Dear colleague,

For your silicon MOS layer with a dominant Dresselhaus term, the spin splitting is largest when the electron moves along $[110]$, while the effective field that produces it points along $[1\bar{1}0]$. Exchanging these two directions turns the predicted anisotropy by a right angle.

\textbf{Conventions.} Take $x\parallel[100]$ and $y\parallel[010]$, and measure the in-plane wave vector $\mathbf{k}=k(\cos\varphi,\sin\varphi)$ from the valley minimum. For one valley and no external magnetic field, the spin part of the Hamiltonian is
\begin{equation}
H=\alpha(k_y\sigma_x-k_x\sigma_y)+\beta(k_x\sigma_x-k_y\sigma_y),
\label{eq:H}
\end{equation}
with Rashba coefficient $\alpha$, Dresselhaus coefficient $\beta$ and Pauli matrices $\sigma_x,\sigma_y$. I take $\beta>\alpha>0$. Writing $H=w_x\sigma_x+w_y\sigma_y$ defines the effective field in energy units,
\begin{equation}
w_x=\beta k_x+\alpha k_y,\qquad w_y=-\alpha k_x-\beta k_y .
\label{eq:w}
\end{equation}
Its direction is $\theta$, so $\mathbf{w}=w(\cos\theta,\sin\theta)$. The splitting $\Delta$ is the difference between the two eigenvalues of $H$ at fixed $\mathbf{k}$.

\textbf{Wrong attempt (its conclusion is false).} Solve (\ref{eq:w}) for the wave vector:
\begin{equation}
k_x=\frac{\beta w_x+\alpha w_y}{\beta^2-\alpha^2},\qquad
k_y=\frac{-\alpha w_x-\beta w_y}{\beta^2-\alpha^2}.
\label{eq:inverse}
\end{equation}
Squaring and adding gives $k^2$ in terms of $w$ and $\theta$. Since $\Delta=2w$,
\begin{equation}
\Delta=\frac{2k(\beta^2-\alpha^2)}{\sqrt{\alpha^2+\beta^2+2\alpha\beta\sin2\theta}} .
\label{eq:theta}
\end{equation}
The field points along the motion, so
\begin{equation}
\theta=\varphi ,
\label{eq:slip}
\end{equation}
and therefore
\begin{equation}
\Delta_{\rm wrong}=\frac{2k(\beta^2-\alpha^2)}{\sqrt{\alpha^2+\beta^2+2\alpha\beta\sin2\varphi}} .
\label{eq:wrong}
\end{equation}
This puts the smallest splitting at $\mathbf{k}\parallel[110]$ and the largest at $\mathbf{k}\parallel[1\bar{1}0]$.

\textbf{The symptom.} Put $k_x=k_y=k/\sqrt2$ directly into (\ref{eq:H}):
\begin{equation}
H=(\alpha+\beta)k\,\frac{\sigma_x-\sigma_y}{\sqrt2}.
\end{equation}
The matrix $(\sigma_x-\sigma_y)/\sqrt2$ is traceless and squares to the identity, so its eigenvalues are $\pm1$. The splitting along $[110]$ is thus $2k(\beta+\alpha)$, whereas (\ref{eq:wrong}) gives $2k(\beta-\alpha)$.

\textbf{The faulty line.} Equation (\ref{eq:theta}) is correct as a function of the field direction. The error is (\ref{eq:slip}). From (\ref{eq:w}),
\begin{equation}
\mathbf{k}\cdot\mathbf{w}=\beta k^2\cos2\varphi,\qquad
k_xw_y-k_yw_x=-k^2(\alpha+\beta\sin2\varphi).
\label{eq:angle}
\end{equation}
The two vectors lie on one line only if $\sin2\varphi=-\alpha/\beta$. For $\mathbf{k}$ along $[110]$ or $[1\bar{1}0]$ the scalar product vanishes, and the field is perpendicular to the motion.

A dominant Dresselhaus term does not rescue the assumption: at $\alpha=0$, (\ref{eq:w}) gives $\theta=-\varphi$. The splitting is then $2\beta k$ in every direction, so the slip leaves no trace in its value.

\textbf{Mended derivation.} Because $\sigma_x\sigma_y+\sigma_y\sigma_x=0$ and each Pauli matrix squares to the identity, $H^2=(w_x^2+w_y^2)\,\mathbf{1}$. Keep the components of $\mathbf{k}$ throughout:
\begin{eqnarray}
w_x^2+w_y^2&=&(\beta k_x+\alpha k_y)^2+(\alpha k_x+\beta k_y)^2\nonumber\\
&=&(\alpha^2+\beta^2)k^2+4\alpha\beta k_xk_y .
\end{eqnarray}
With $2k_xk_y=k^2\sin2\varphi$ and the eigenvalues $\pm w$ of the traceless $H$,
\begin{equation}
\Delta=2k\sqrt{\alpha^2+\beta^2+2\alpha\beta\sin2\varphi}.
\label{eq:right}
\end{equation}
The derivative of the radicand, $4\alpha\beta\cos2\varphi$, vanishes at $\varphi=\pm45^\circ$. The maximum $2k(\beta+\alpha)$ belongs to $\mathbf{k}\parallel[110]$, the minimum $2k(\beta-\alpha)$ to $\mathbf{k}\parallel[1\bar{1}0]$. Reversing $\mathbf{k}$ reverses the field and leaves the splitting unchanged.

\textbf{Size of the error.} For a model of your layer I use the assumed coefficients $\alpha$ = 0.05 meV\,nm and $\beta$ = 0.2 meV\,nm, at $k$ = 0.1 nm$^{-1}$. Equations (\ref{eq:right}) and (\ref{eq:wrong}) then give:

\begin{center}
\begin{tabular}{llcc}
Motion & Field axis & $\Delta$ (meV) & $\Delta_{\rm wrong}$ (meV)\\
\hline
$[110]$ & $[1\bar{1}0]$ & 0.0500 & 0.0300\\
$[1\bar{1}0]$ & $[110]$ & 0.0300 & 0.0500
\end{tabular}
\end{center}

The wrong answer is too small by 40\% for motion along $[110]$ and too large by 66.7\% along $[1\bar{1}0]$. In both cases the error has magnitude $4k\alpha$, here 0.0200 meV. No other direction gives a larger one: $\Delta_{\rm wrong}-\Delta$ falls steadily as the radicand in (\ref{eq:right}) grows, so its extremes lie at these two directions.

The correct splitting peaks at $[110]$, exactly where the wrong one is smallest, and at $[1\bar{1}0]$ the roles are exchanged. The two curves, (\ref{eq:right}) and (\ref{eq:wrong}) plotted against the direction of motion $\varphi$ at fixed $\alpha$ = 0.05 meV\,nm, $\beta$ = 0.2 meV\,nm and $k$ = 0.1 nm$^{-1}$, cross only where $\sin2\varphi=-\alpha/\beta$, that is, where field and motion do lie on one line.

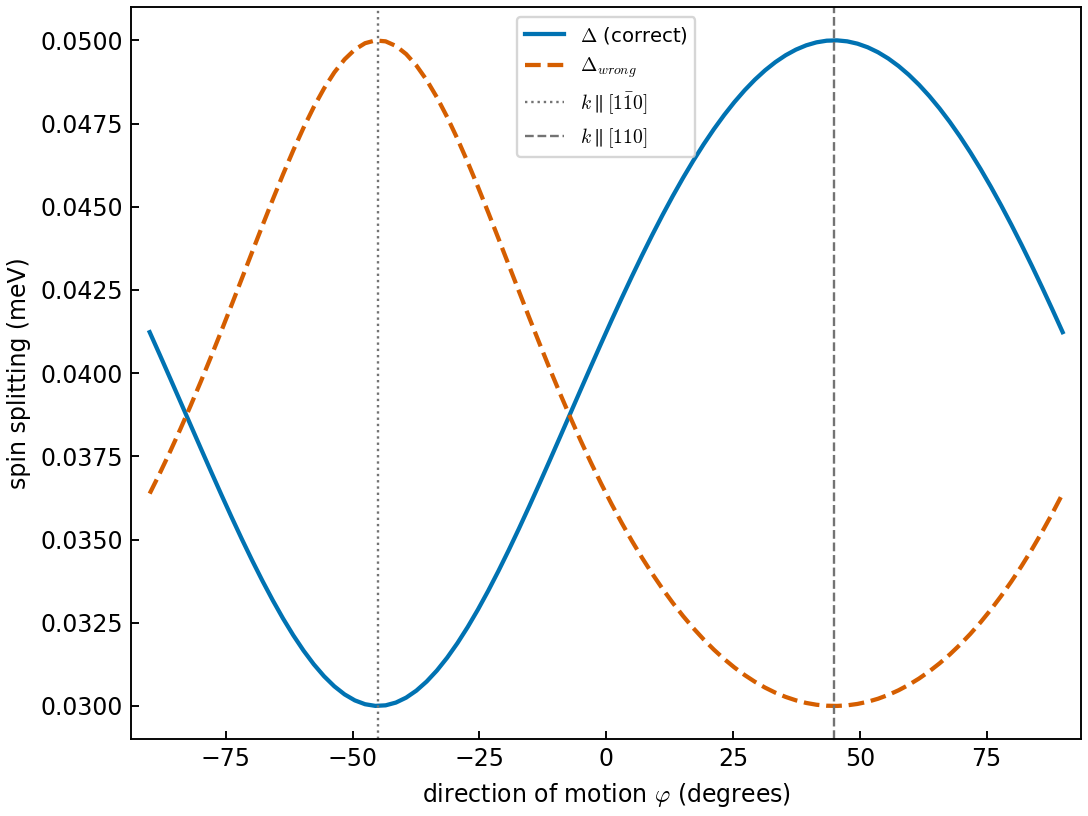

The slip preserves both extreme values and exchanges their directions. A comparison of the largest and smallest splittings alone therefore cannot reveal it; the direction of $\mathbf{k}$ must be recorded with each value.

With best wishes,\\
Your theorist